# Linear curve crossing: reduction to two parameters and the Zhu–Nakamura probability

## 1. Premises and conventions

Two diabatic potentials cross at the distance $R_X$ and the energy $E_X$. With $x=R-R_X$ and $\varepsilon=E-E_X$, the premises are as follows.

1. The diabatic potentials are linear, $V_j(x)=E_X-F_jx$ for $j=1,2$. The forces $F_j$ are nonzero and are labelled so that $F_1>F_2$.
2. The diabatic coupling $V>0$ is constant, and the motion has one coordinate with reduced mass $\mu$.
3. One passage through the crossing region is represented by a linear sweep that has the same action between its two turning points (Section 4). This is the semiclassical premise.
4. In the action integral, the factor that describes the adiabatic gap is replaced by its mean over the integration interval (Section 5). This replacement yields the closed form.

The abbreviations are

$$\Delta F=F_1-F_2>0,\qquad F=\sqrt{|F_1F_2|},\qquad s=\operatorname{sgn}(F_1F_2).$$

Slopes of the same sign have $s=+1$, and slopes of opposite sign have $s=-1$. The two parameters are

$$a^2=\frac{\hbar^2F\,\Delta F}{16\mu V^3},\qquad b^2=\frac{\varepsilon\,\Delta F}{2FV}.$$

The symbol $p$ denotes the probability that the system stays on its diabatic line in one passage. This is the probability of a jump between the adiabatic potentials. The energies considered are $b^2\ge0$ for $s=+1$ and $b^2\ge1$ for $s=-1$.

The second condition has a direct meaning. The upper adiabatic potential, measured from $E_X$, is

$$U_+(x)=-\tfrac12(F_1+F_2)x+\sqrt{\tfrac14(\Delta F)^2x^2+V^2}.$$

For a function $-mx+\sqrt{n^2x^2+V^2}$ with $|m|<n$, setting the derivative to zero gives the minimum $V\sqrt{n^2-m^2}/n$. Here $n=\Delta F/2$, and $n^2-m^2=-F_1F_2=F^2$ for opposite slopes. The minimum is therefore $2FV/\Delta F$, which is the energy $b^2=1$. The condition $b^2\ge1$ places $E$ at or above the bottom of the upper adiabatic potential.

## 2. Reduction to two parameters

The stationary equations for the diabatic amplitudes $u_1,u_2$ are

$$\left(\frac{\hat p^2}{2\mu}-\varepsilon-F_1x\right)u_1+Vu_2=0,\qquad
\left(\frac{\hat p^2}{2\mu}-\varepsilon-F_2x\right)u_2+Vu_1=0.$$

In the momentum representation $x=i\hbar\,d/dp$. Since the potentials are linear, the equations become first order. With $T(p)=p^2/2\mu-\varepsilon$,

$$i\hbar F_1\frac{du_1}{dp}=Tu_1+Vu_2,\qquad
i\hbar F_2\frac{du_2}{dp}=Tu_2+Vu_1.$$

Put $u_j=w_j/\sqrt{|F_j|}$ and divide each line by $F_j$. Both couplings then have the magnitude $V/F$:

$$i\hbar\frac{dw_1}{dp}=\frac{T}{F_1}w_1+\operatorname{sgn}(F_1)\frac VF w_2,\qquad
i\hbar\frac{dw_2}{dp}=\frac{T}{F_2}w_2+\operatorname{sgn}(F_2)\frac VF w_1.$$

The mean of the diagonal terms, $\tfrac12(1/F_1+1/F_2)T$, multiplies both amplitudes alike. It is removed by a common phase factor, which changes no modulus. What remains on the diagonal is $\pm$ half the difference, and

$$\frac12\left(\frac1{F_1}-\frac1{F_2}\right)=-\frac{\Delta F}{2F_1F_2}=-s\frac{\Delta F}{2F^2}.$$

Now scale the momentum by $p=(\hbar F/V)\tau$. Multiplication of the equations by $F/V$ turns the couplings into signs. The diagonal term of the first line becomes

$$-s\frac{\Delta F}{2FV}\left(\frac{\hbar^2F^2\tau^2}{2\mu V^2}-\varepsilon\right)
=-s\left(\frac{\hbar^2F\Delta F}{4\mu V^3}\tau^2-\frac{\varepsilon\Delta F}{2FV}\right)
=s\left(b^2-4a^2\tau^2\right).$$

Let $c_1,c_2$ be the amplitudes without the common phase, with the sign $\operatorname{sgn}(F_1)$ absorbed in $c_2$. The product of the two coupling signs is $s$, so that

$$i\frac{dc_1}{d\tau}=s\,g\,c_1+c_2,\qquad
i\frac{dc_2}{d\tau}=-s\,g\,c_2+s\,c_1,\qquad
g(\tau)=b^2-4a^2\tau^2.$$

The quantities $\hbar,\mu,F_1,F_2,V,E$ enter through $a^2$ and $b^2$ alone, once the sign $s$ is given. This is the two-parameter reduction. It follows from premises 1 and 2 without a semiclassical step.

The equations also give a conservation law. From the first, $d|c_1|^2/d\tau=2\operatorname{Im}(c_1^*c_2)$, and from the second, $d|c_2|^2/d\tau=-2s\operatorname{Im}(c_1^*c_2)$. Since $s^2=1$,

$$\frac{d}{d\tau}\left(|c_1|^2+s|c_2|^2\right)=0.$$

## 3. The linear sweep

The diagonal term vanishes at $\tau=\pm b/2a$, where the momentum equals that of a particle passing $x=0$. For $b>0$ the diagonal term is linear to first order near such a point. The linear sweep of premise 3 is the comparison problem

$$i\frac{dc_1}{dz}=wz\,c_1+c_2,\qquad i\frac{dc_2}{dz}=-wz\,c_2+s\,c_1,$$

with a real constant $w\ne0$. Elimination of $c_2=ic_1'-wzc_1$ gives

$$c_1''+\left(w^2z^2+s+iw\right)c_1=0.$$

For large $|z|$ one solution behaves as

$$c_1\sim e^{-iwz^2/2}\,z^{-is/(2w)}.$$

Insertion confirms this: the terms of order $z^2$ and $z^0$ cancel, and the remainder is of order $z^{-2}$. The other solution behaves as $e^{+iwz^2/2}z^{-1+is/(2w)}$. It vanishes in $c_1$ at large $|z|$ and describes population of state 2.

Let $c_2\to0$ for $z\to-\infty$, so that the first form alone is present there. Take $w>0$ and continue along a large arc $z=re^{i\theta}$ from $\theta=\pi$ to $\theta=0$. In the quadrant $\pi/2<\theta<\pi$ the first exponential is the decaying one. A solution that decays in one sector keeps its asymptotic form through the adjoining sector, so the coefficient of the first form is unchanged on arrival at $\theta=0$. The modulus of $z^{-is/(2w)}$ contains $e^{s\theta/(2w)}$, which changes by the factor $e^{-\pi s/(2w)}$. For $w<0$ the arc through the lower half-plane gives the same result with $|w|$. The transfer matrix $M$ from $z=-\infty$ to $z=+\infty$, with the diagonal phases split off, thus satisfies

$$|M_{11}|^2=e^{-\pi s/|w|}.$$

The coefficient matrix of the sweep has zero trace, so $\det M=1$. The conservation law gives $M^{-1}=\eta M^\dagger\eta$ with $\eta=\operatorname{diag}(1,s)$. Comparison of the upper left elements yields $M_{22}=M_{11}^*$.

The probability $p$ now follows from the direction of motion. On line $j$ the classical momentum obeys $dp/dt=F_j$.

- **Same sign, $s=+1$.** Both lines are traversed in the same direction of $\tau$. A system that enters on line 1 remains there with probability $|M_{11}|^2=e^{-\pi/|w|}$. The inverse matrix has the same modulus, so both slopes may be positive or both negative.
- **Opposite sign, $s=-1$.** Line 1 is traversed towards larger $\tau$ and line 2 towards smaller $\tau$. If the system enters on line 1 alone, then $c_2=0$ at $z\to+\infty$. The condition $M_{21}c_1^{\rm in}+M_{22}c_2^{\rm out}=0$ and $\det M=1$ give $c_1^{\rm out}=c_1^{\rm in}/M_{22}$. The probability is $1/|M_{22}|^2=e^{-\pi/|w|}$.

Both cases give

$$p_{\rm linear}=e^{-\pi/|w|}.$$

## 4. The action of one passage

The square of the coefficient matrix in Section 2 is $(g^2+s)$ times the unit matrix. Its eigenvalues are $\pm\lambda$ with $\lambda^2=g^2+s$, and the turning points are the zeros of $\lambda$. Let $\kappa=i$ for $s=+1$ and $\kappa=1$ for $s=-1$, so that $\kappa^2=-s$. The turning points lie at $g=\pm\kappa$. The action $\Delta>0$ between them is defined by

$$\left|\int 2\lambda\,d\tau\right|=\Delta.$$

For the linear sweep put $g=\kappa y$ with $-1\le y\le1$. Then $\lambda^2=s(1-y^2)$ and $|d\tau|=dy/|w|$, hence

$$\Delta_{\rm linear}=\frac1{|w|}\int_{-1}^{1}2\sqrt{1-y^2}\,dy=\frac{\pi}{|w|}.$$

So $p_{\rm linear}=e^{-\Delta_{\rm linear}}$. By premise 3, a passage of the quadratic problem has

$$p=e^{-\Delta}$$

with its own action $\Delta$. Consider the passage at $\tau>0$; the one at $\tau<0$ has the same action because $g$ is even. Here

$$\tau=\frac{\sqrt{b^2-g}}{2a},\qquad d\tau=-\frac{dg}{4a\sqrt{b^2-g}}.$$

With $g=\kappa y$, and $y\to-y$ in the last step,

$$\Delta=\frac1{2a}\int_{-1}^{1}\frac{\sqrt{1-y^2}}{\sqrt{b^2+\kappa y}}\,dy .$$

The square root in the denominator is the branch with nonnegative real part. For $s=+1$ the contributions of $y$ and $-y$ are complex conjugates, so $\Delta$ is real. With $r=\sqrt{b^4+y^2}$ it can be written

$$\Delta=\frac1{2a}\int_{-1}^{1}\sqrt{1-y^2}\;\frac{1}{r}\sqrt{\frac{r+b^2}{2}}\;dy\qquad(s=+1).$$

## 5. The closed form

The factor $\sqrt{1-y^2}$ has the mean

$$\frac12\int_{-1}^{1}\sqrt{1-y^2}\,dy=\frac\pi4 .$$

Premise 4 puts this mean in place of the factor. The remaining integral is elementary. With $\beta_\pm=\sqrt{b^2\pm\kappa}$,

$$\Delta_{\rm ZN}=\frac{\pi}{8a}\int_{-1}^{1}\frac{dy}{\sqrt{b^2+\kappa y}}
=\frac{\pi}{4a}\,\frac{\beta_+-\beta_-}{\kappa}.$$

Since $\beta_+^2-\beta_-^2=2\kappa$, the difference is $\beta_+-\beta_-=2\kappa/(\beta_++\beta_-)$. Further, $\beta_+\beta_-=\sqrt{b^4-\kappa^2}=\sqrt{b^4+s}$, so

$$(\beta_++\beta_-)^2=2\left(b^2+\sqrt{b^4+s}\right).$$

Therefore

$$\Delta_{\rm ZN}=\frac{\pi}{4a}\,\frac{2}{\beta_++\beta_-}
=\frac{\pi}{4a}\sqrt{\frac{2}{b^2+\sqrt{b^4+s}}},$$

and the Zhu–Nakamura probability is

$$\boxed{\,p_{\rm ZN}=\exp\left\{-\frac{\pi}{4a}\left[\frac{2}{b^2+\sqrt{b^4\pm1}}\right]^{1/2}\right\}\,}$$

The plus sign belongs to slopes of the same sign with $b^2\ge0$. The minus sign belongs to slopes of opposite sign with $b^2\ge1$.

## 6. Limits and the effect of the mean

**High energy.** For $b^2\gg1$ the bracket tends to $1/b^2$, and

$$p_{\rm ZN}\to p_{\rm LZ}=\exp\left(-\frac{\pi}{4ab}\right).$$

With the velocity $v_X=\sqrt{2\varepsilon/\mu}$ at the crossing, the definitions of $a$ and $b$ give

$$ab=\frac{\hbar\,\Delta F}{V^2}\sqrt{\frac{\varepsilon}{32\mu}},\qquad
\frac{\pi}{4ab}=\frac{2\pi V^2}{\hbar v_X\Delta F}.$$

This is the Landau–Zener exponent.

**First correction.** Expansion of $(b^2+\kappa y)^{-1/2}$ to second order in $y$ gives the relative correction $\tfrac38\kappa^2\langle y^2\rangle/b^4$. The action of Section 4 has the weight $\sqrt{1-y^2}$, for which $\langle y^2\rangle=1/4$. The closed form has a uniform weight, for which $\langle y^2\rangle=1/3$. Thus

$$\Delta=\frac{\pi}{4ab}\left(1-\frac{3s}{32b^4}+\dots\right),\qquad
\Delta_{\rm ZN}=\frac{\pi}{4ab}\left(1-\frac{s}{8b^4}+\dots\right).$$

Premise 4 leaves the Landau–Zener term intact and changes the coefficient of the first correction from $3/32$ to $1/8$.

**Energy of the crossing, same sign.** At $b=0$ the closed form gives

$$p_{\rm ZN}(E_X)=\exp\left(-\frac{\pi}{2\sqrt2\,a}\right),$$

which is nonzero, whereas $p_{\rm LZ}\to0$ as $b\to0$. The action of Section 4 is also finite there. The substitution $y=u^2$ on the positive half of the interval yields

$$\Delta(E_X)=\frac{\sqrt2}{a}\int_0^1\sqrt{1-u^4}\,du=\frac{1}{2\sqrt2\,a}\,\mathrm B\!\left(\tfrac14,\tfrac32\right),$$

where $\mathrm B$ is the beta function. The ratio $\Delta_{\rm ZN}/\Delta$ at $E_X$ is $\pi/\mathrm B(\tfrac14,\tfrac32)=$ 0.899, independent of $a$.

**Bottom of the upper potential, opposite sign.** At $b^2=1$ the integrand of $\Delta$ reduces to $\sqrt{1-y}$, so $\Delta=2\sqrt2/(3a)$. The closed form gives $\Delta_{\rm ZN}=\pi\sqrt2/(4a)$. Their ratio is $\Delta_{\rm ZN}/\Delta=3\pi/8=$ 1.18.

**Order relative to Landau–Zener.** For $s=+1$, $\sqrt{b^4+1}>b^2$ makes the exponent smaller than $\pi/(4ab)$, so $p_{\rm ZN}>p_{\rm LZ}$. For $s=-1$ the inequality is reversed.

## 7. Illustration: a model ionic–covalent crossing in LiF

The system is a linear model of the crossing between the ionic pair Li$^+$F$^-$ and the neutral pair Li + F. The masses are 7.016 amu for Li and 18.998 amu for F, so that

$$\mu=\frac{m_{\rm Li}m_{\rm F}}{m_{\rm Li}+m_{\rm F}}$$

is 5.12 amu. The crossing distance is assumed to be 7 Å, and the coupling is assumed to be $V=$ 0.02 eV. The ionic line is the tangent at $R_X$ to the Coulomb potential $-e^2/(4\pi\varepsilon_0R)$. Its force is attractive, with magnitude

$$|F_2|=\frac{e^2}{4\pi\varepsilon_0R_X^2},$$

which is 0.294 eV/Å. The covalent line has an assumed attractive force of magnitude $|F_1|=$ 0.03 eV/Å. Both forces are negative, so $s=+1$ and $\Delta F=|F_2|-|F_1|$.

These inputs give $F=$ 0.0939 eV/Å, $\Delta F=$ 0.264 eV/Å, $a^2=$ 0.158 and $a=$ 0.397. The table lists the probability of one passage at three energies. The third column uses the closed form, the fourth the action of Section 4, and the fifth the Landau–Zener exponent.

| $E-E_X$ (meV) | $b^2$ | $p_{\rm ZN}$ | $e^{-\Delta}$ | $p_{\rm LZ}$ |
|---|---|---|---|---|
| 0 | 0 | 0.0611 | 0.0446 | 0 |
| 10 | 0.703 | 0.133 | 0.125 | 0.0946 |
| 100 | 7.03 | 0.475 | 0.475 | 0.474 |

The entry 0 for $p_{\rm LZ}$ in the first row is the limit $b\to0$. At 10 meV above the crossing, the model system stays on its diabatic line with probability $p_{\rm ZN}=$ 0.133. The values belong to the model with its assumed distance, coupling and covalent force.

The energy $E-E_X$ is varied in the plot of the three probabilities, with $R_X=$ 7 Å, $V=$ 0.02 eV and $|F_1|=$ 0.03 eV/Å held fixed. Towards the crossing energy $p_{\rm LZ}$ falls to zero, while $p_{\rm ZN}$ and $e^{-\Delta}$ stay finite, with the closed form slightly above the action result. At higher energies the three curves merge.

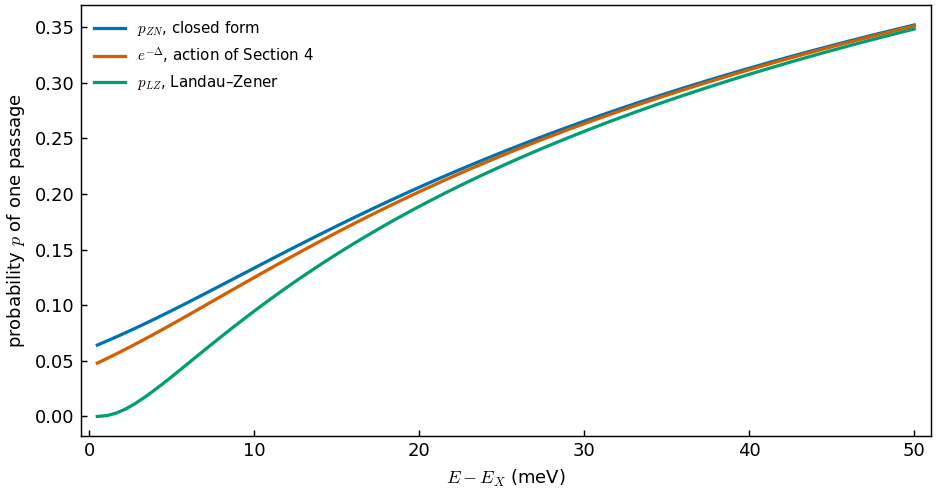

